Softened depth in a steadily polished polymer

1. Statement

A polymer is polished so that its surface recedes at a constant rate R. A species from the slurry is held at the concentration c₀ just inside the surface, diffuses into the polymer with diffusivity D, and softens it wherever its concentration reaches a threshold c*. Let z be the depth below the moving surface, and define

ℓ = D/R,   t₀ = D/R²,   Λ = ln(c₀/c*).

Under the premises of Section 2 the following statements hold.

(A) Steady profile. The steady concentration profile is unique and is

c_s(z) = c₀ exp(−Rz/D) = c₀ exp(−z/ℓ).   (1)

(B) Softened depth. In the steady state the softened material forms a single layer that extends from the surface to the depth

δ = (D/R) ln(c₀/c*) = ℓΛ.   (2)

(C) Content, uptake and residence time. In the steady state the amount N of the species held per unit area, the flux J₀ taken up from the slurry, and the time t_s that an element of polymer spends in the softened state before it is removed are

N = c₀ℓ,   J₀ = Rc₀,   t_s = δ/R = t₀Λ.   (3)

(D) Approach to the steady state. If the polymer is free of the species when polishing starts, the profile at time t is

c(z,t) = (c₀/2) [erfc((z + Rt)/(2√(Dt))) + exp(−Rz/D) erfc((z − Rt)/(2√(Dt)))].   (4)

The softened depth d(t) then increases monotonically, stays below δ and tends to δ.

(E) Consumption. If the dissolved species is also consumed at the rate kc per unit volume, with a constant k > 0, the steady profile remains exponential, and the softened depth becomes

δ_k = λΛ,   λ = 2D/(R + √(R² + 4Dk)).   (5)

2. Premises and conventions

P1. Geometry. The polymer is homogeneous and fills a half-space. The coordinate x is at rest in the polymer, is normal to the surface and points into the material. The surface lies at x = 0 at the time t = 0. The concentration C(x,t), a number of molecules per unit volume of polymer, does not vary along the surface.

P2. Removal. The surface is the plane x = Rt, with R constant and positive. Polishing takes away the polymer at this plane together with the species dissolved in it. The remaining polymer neither swells nor flows. R is the rate attained with the slurry acting, so any effect of softening on removal is already contained in it.

P3. Transport. The flux relative to the polymer obeys Fick's law, J = −D ∂C/∂x, and is counted positive into the material. D is a positive constant with the same value in softened and unsoftened polymer. The species is neither created nor consumed, except in statement (E).

P4. Boundary values. On the polymer side of the surface the concentration has the constant value c₀, and the slurry supplies whatever flux this requires. The concentration is bounded and tends to zero at great depth.

P5. Softening. An element of polymer counts as softened when its local concentration is at least c*, where 0 < c* < c₀. The response has no delay.

P6. Initial state. At t = 0 the concentration is zero for all x > 0.

Statements (A), (B), (C) and (E) use P1 to P5, and statement (D) uses P6 as well. A profile is called steady when it is independent of time at each fixed depth below the moving surface.

3. Proof

Step 1. Conservation in the frame of the polymer

Take a slab x₁ < x < x₂ that is fixed in the polymer and has not yet been reached by the surface. By P2 no material flows through its faces, and by P3 it contains no source or sink. Its content therefore changes by the difference of the diffusive fluxes at the two faces:

d/dt ∫ C dx = J(x₁,t) − J(x₂,t) = −∫ (∂J/∂x) dx,

with both integrals taken from x₁ to x₂. The slab is arbitrary, so ∂C/∂t = −∂J/∂x at each point. Inserting Fick's law with constant D gives

∂C/∂t = D ∂²C/∂x²   for x > Rt.   (6)

Step 2. Change to the frame of the surface

Put z = x − Rt and c(z,t) = C(z + Rt, t). The polymer then occupies the fixed domain z > 0. By the chain rule,

∂c/∂z = ∂C/∂x,   ∂²c/∂z² = ∂²C/∂x²,   ∂c/∂t = ∂C/∂t + R ∂C/∂x,

where ∂c/∂t is taken at fixed z and ∂C/∂t at fixed x. Substitution of (6) in the last relation gives

∂c/∂t = D ∂²c/∂z² + R ∂c/∂z,   (7)

with c(0,t) = c₀ and c → 0 as z → ∞, by P4. Equation (7) can be written as a conservation law:

∂c/∂t = −∂j/∂z,   j = −D ∂c/∂z − Rc.   (8)

Here j is the flux through a plane kept at constant depth. Its first term is diffusion. Its second term is negative because, seen from the surface, the polymer moves towards smaller z with speed R and carries the dissolved species with it.

Step 3. The steady profile

In a steady state ∂c/∂t = 0, so by (8) the flux j has the same value j₀ at all depths:

D dc/dz + Rc = −j₀.

Multiplying by exp(Rz/D)/D turns the left side into a derivative:

d/dz [c exp(Rz/D)] = −(j₀/D) exp(Rz/D).

Integrating once and dividing by the exponential gives the general solution

c(z) = A exp(−Rz/D) − j₀/R,   (9)

with a constant A. Since R and D are positive, the exponential vanishes at great depth and c tends to −j₀/R. The condition at great depth therefore requires j₀ = 0. The condition at the surface then requires A = c₀. Both constants are fixed, so the steady profile is unique and is given by (1). This proves (A).

The result j₀ = 0 means that at each depth the inward diffusive flux is cancelled by the transport of the species towards the surface with the polymer. The premise R > 0 is needed: for R = 0 the steady equation is d²c/dz² = 0, and no linear function both equals c₀ at the surface and vanishes at great depth.

Step 4. The threshold

By P5 the material at depth z is softened when

c₀ exp(−z/ℓ) ≥ c*.

Both sides are positive and the logarithm is an increasing function, so this is equivalent to

−z/ℓ ≥ ln(c*/c₀),   that is,   z ≤ ℓ ln(c₀/c*).

Because c* < c₀, the logarithm Λ is positive. The softened material thus fills the interval 0 ≤ z ≤ δ, with δ given by (2), and all deeper material is unsoftened. This proves (B). The same inequality shows that the layer shrinks to zero thickness as c₀ falls to c*, and that no material is softened for c₀ < c*.

Step 5. Content, uptake and residence time

Integration of (1) over all depths gives

N = ∫₀^∞ c₀ exp(−z/ℓ) dz = c₀ℓ.

The same integral taken from 0 to δ equals c₀ℓ[1 − exp(−Λ)], so the softened layer holds the fraction 1 − c*/c₀ of the dissolved species.

The uptake is the diffusive flux at the surface:

J₀ = −D dc_s/dz at z = 0,   so   J₀ = Dc₀/ℓ = Rc₀.

In unit time, polishing removes a volume R of polymer per unit area, and this polymer carries the concentration c₀. The loss with the removed material is therefore Rc₀, equal to the uptake, in agreement with the constancy of N.

An element at the fixed position x lies at the depth x − Rt. In the steady state its concentration is c₀ exp(−x/ℓ) exp(t/t₀), since R/ℓ = 1/t₀. It reaches the threshold when its depth is δ, and it is removed when its depth is zero. Its depth decreases at the rate R, so the interval between these events is δ/R = t₀Λ. This proves (C).

Step 6. The time-dependent solution

Introduce the scaled variables ζ = z/ℓ, τ = t/t₀ and u = c/c₀. Since 1/t₀ = D/ℓ² = R/ℓ, the three terms of (7) acquire the same factor, and the equation becomes

∂u/∂τ = ∂²u/∂ζ² + ∂u/∂ζ.   (10)

The conditions are u = 1 at ζ = 0, u → 0 as ζ → ∞, and u = 0 at τ = 0 for ζ > 0. In these variables the expression (4) reads

u = ½ [erfc(a) + exp(−ζ) erfc(b)],   a = (ζ + τ)/(2√τ),   b = (ζ − τ)/(2√τ).   (11)

The complementary error function erfc(s) is 2/√π times the integral of exp(−r²) from r = s to infinity. It is positive, has the derivative −(2/√π) exp(−s²), tends to 0 as s → ∞ and to 2 as s → −∞, and obeys erfc(s) + erfc(−s) = 2.

The conditions are checked first. At ζ = 0 one has b = −a, so u = 1. As τ → 0 at fixed ζ > 0, and also as ζ → ∞ at fixed τ, both a and b tend to +∞, so u → 0.

For the differential equation, note that a² − b² = ζ, whence exp(−ζ) exp(−b²) = exp(−a²). Define the positive function g = exp(−a²)/√(πτ). Differentiating (11) with respect to τ gives −exp(−a²)/√π times the derivative of a + b = ζ/√τ. That derivative is −ζ/(2τ√τ), so

∂u/∂τ = ζg/(2τ).   (12)

With ∂a/∂ζ = ∂b/∂ζ = 1/(2√τ), each error function contributes −g/2 to the derivative in depth, and the factor exp(−ζ) contributes a further term:

∂u/∂ζ = −g − ½ exp(−ζ) erfc(b).   (13)

Differentiating again, with ∂g/∂ζ = −g(ζ + τ)/(2τ), gives

∂²u/∂ζ² = g(ζ + τ)/(2τ) + g/2 + ½ exp(−ζ) erfc(b).

When this is added to (13), the terms in erfc(b) cancel, and the remainder is

g [(ζ + τ)/(2τ) + 1/2 − 1] = ζg/(2τ).

This equals (12), so (11) satisfies (10). The function (11) is bounded, because erfc lies between 0 and 2. By the uniqueness theorem for bounded solutions of a linear diffusion equation with constant coefficients on a half-line, with prescribed initial and boundary values, it is the solution of the problem. This proves (4).

Step 7. Convergence of the profile and of the depth

As τ → ∞ at fixed ζ, a tends to +∞ and b to −∞, so u tends to exp(−ζ), which is the steady profile (1). By (12), u increases with τ at each ζ > 0, so it approaches this limit from below.

The relative shortfall from the steady concentration is ε = 1 − u exp(ζ). It equals exp(ζ) times the integral of (12) from τ to infinity:

ε = (ζ/(2√π)) ∫_τ^∞ σ^(−3/2) exp[−(ζ − σ)²/(4σ)] dσ.   (14)

The exponent equals ζ/2 − σ/4 − ζ²/(4σ), which is less than ζ/2 − σ/4. In the range of integration σ^(−3/2) is at most τ^(−3/2). Integrating the remaining factor exp(−σ/4) from τ to infinity gives, for ζ > 0,

0 < ε < (2ζ/√π) τ^(−3/2) exp(ζ/2 − τ/4).   (15)

By (13), u decreases strictly with ζ, and it runs from 1 to 0. At each time there is consequently a unique scaled depth ζ* at which

u(ζ*,τ) = c*/c₀ = exp(−Λ),   (16)

and the softened depth is d(t) = ℓζ*. Differentiating (16) along this root gives

dζ*/dτ = −(∂u/∂τ)/(∂u/∂ζ) > 0,

by the signs of (12) and (13). The inequality u < exp(−ζ), applied at ζ*, gives ζ* < Λ. For any fixed ζ between 0 and Λ, the limit exp(−ζ) exceeds c*/c₀, so u at that depth passes the threshold after a finite time, and ζ* exceeds that ζ from then on. Hence ζ* tends to Λ and d(t) tends to δ. This proves (D).

Step 8. First-order consumption

A sink kc per unit volume adds the term −kc to the right side of (7). The steady equation is then

D d²c/dz² + R dc/dz − kc = 0.

The function exp(mz) solves it when Dm² + Rm − k = 0. The product of the two roots is −k/D, so one root is positive and the other negative. The positive root gives an unbounded solution, which P4 excludes. The negative root is

m = −(R + √(R² + 4Dk))/(2D) = −1/λ.

The surface condition gives c = c₀ exp(−z/λ). With P5 still applied to the dissolved concentration, the proof of (B) can be repeated with λ in place of ℓ. This proves (E).

To compare the two depths, put y = λ/ℓ = δ_k/δ and κ = kt₀. Multiplying the equation for m by λ²/D gives

1 − y − κy² = 0,   y = 2/(1 + √(1 + 4κ)).   (17)

Since y is positive, y = 1 − κy² is less than 1, and inserting y² < 1 in the same relation gives y > 1 − κ. Consumption therefore reduces the steady softened depth by a fraction smaller than κ = kD/R².

4. Consequences

The following consequences refer to the case without consumption.

Dependence on rate. At fixed D, c₀ and c*, the product Rδ = DΛ is constant, so doubling the removal rate halves the softened depth. If the rate obeys Preston's law R = K_P pV, with pressure p, sliding speed V and a constant coefficient K_P, and if D, c₀ and c* do not depend on p or V, then δ = DΛ/(K_P pV).

Dependence on concentration. At fixed R, D and c*, doubling c₀ adds ℓ ln 2 to the depth, whatever the starting value above the threshold. Halving the depth requires halving Λ, that is, lowering the surface concentration from c₀ to √(c₀c*).

Tolerated depth. Because d(t) rises towards δ, longer polishing at the same rate does not thin the softened layer. The depth stays within a tolerance δ_max for all polishing times if and only if δ ≤ δ_max, that is,

R ≥ R_min = DΛ/δ_max.   (18)

Settling time. By (16), the depth reaches a fraction q of its steady value, with 0 < q < 1, at the scaled time τ_q that solves u(qΛ,τ_q) = exp(−Λ). This root is fixed by q and Λ. The corresponding time is τ_q D/R², and the thickness removed by then is τ_q D/R.

5. Numerical illustration: benzocyclobutene in an oxidising slurry

A benzocyclobutene layer is represented by a model polymer that obeys P1 to P6, and the oxidant of the slurry is taken as the softening species. The assumed parameters are a diffusivity D = 10⁻¹² cm²/s, a surface concentration c₀ = 5 × 10²⁰ cm⁻³ and a threshold c* = 10²⁰ cm⁻³. The results belong to this model and are not measured properties of benzocyclobutene. The layer is polished at the given rate R = 2 nm/s.

The scales of the problem are

ℓ = D/R = 50 nm,   t₀ = D/R² = 25 s,   Λ = ln(c₀/c*) = 1.61.

By (2) the steady softened depth is

δ = ℓΛ = 80.5 nm.

In the steady state, by (3), the polymer holds N = 2.50 × 10¹⁵ cm⁻² of oxidant, of which 80 percent lies in the softened layer. In that state the uptake is J₀ = 1.00 × 10¹⁴ cm⁻² s⁻¹, and each element of polymer is soft for t_s = 40.2 s before it is removed.

Solving (16) with the profile (11) gives the growth of the layer from the start of polishing:

t (s) | removed thickness Rt (nm) | softened depth d (nm) | d/δ
10 | 20 | 43.9 | 0.545
30 | 60 | 61.9 | 0.769
60 | 120 | 71.7 | 0.891
120 | 240 | 77.8 | 0.967
300 | 600 | 80.3 | 0.998

The depth reaches the fraction q = 0.95 of δ at τ_q = 3.92, which corresponds to 98.1 s of polishing and 196 nm of removed polymer. At t = 300 s the concentration at the depth δ falls short of its steady value by 0.33 percent, within the bound of 0.49 percent given by (15).

The point at which the concentration profile crosses the threshold moves deeper with time but never passes δ. The figure shows the profile (4) after 10 s, 30 s and 60 s of polishing, together with the steady profile (1), for D = 10⁻¹² cm²/s and R = 2 nm/s. The profiles rise towards the steady one from below and meet the level c*/c₀ = 0.20 at 43.9 nm, 61.9 nm and 71.7 nm, while the steady profile meets it at δ = 80.5 nm.

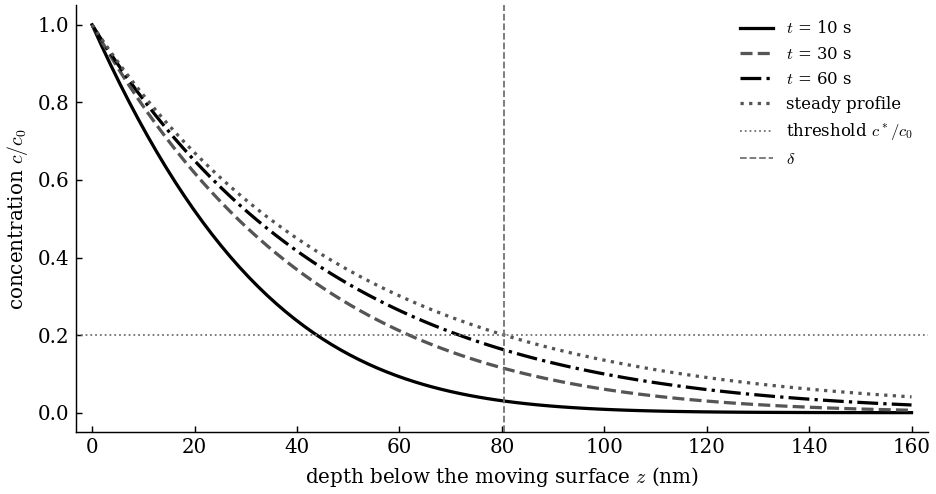

If the oxidant is also consumed, with an assumed rate constant k = 0.01 s⁻¹, then κ = 0.25, and (5) gives λ = 41.4 nm and δ_k = 66.7 nm. The depth is reduced by the fraction 0.17, which is smaller than κ.

Without consumption, and at the same c₀, a tolerance δ_max = 20 nm requires by (18) a removal rate of at least 8.05 nm/s. This is 4.02 times the rate at which the model polymer carries its softened layer of 80.5 nm.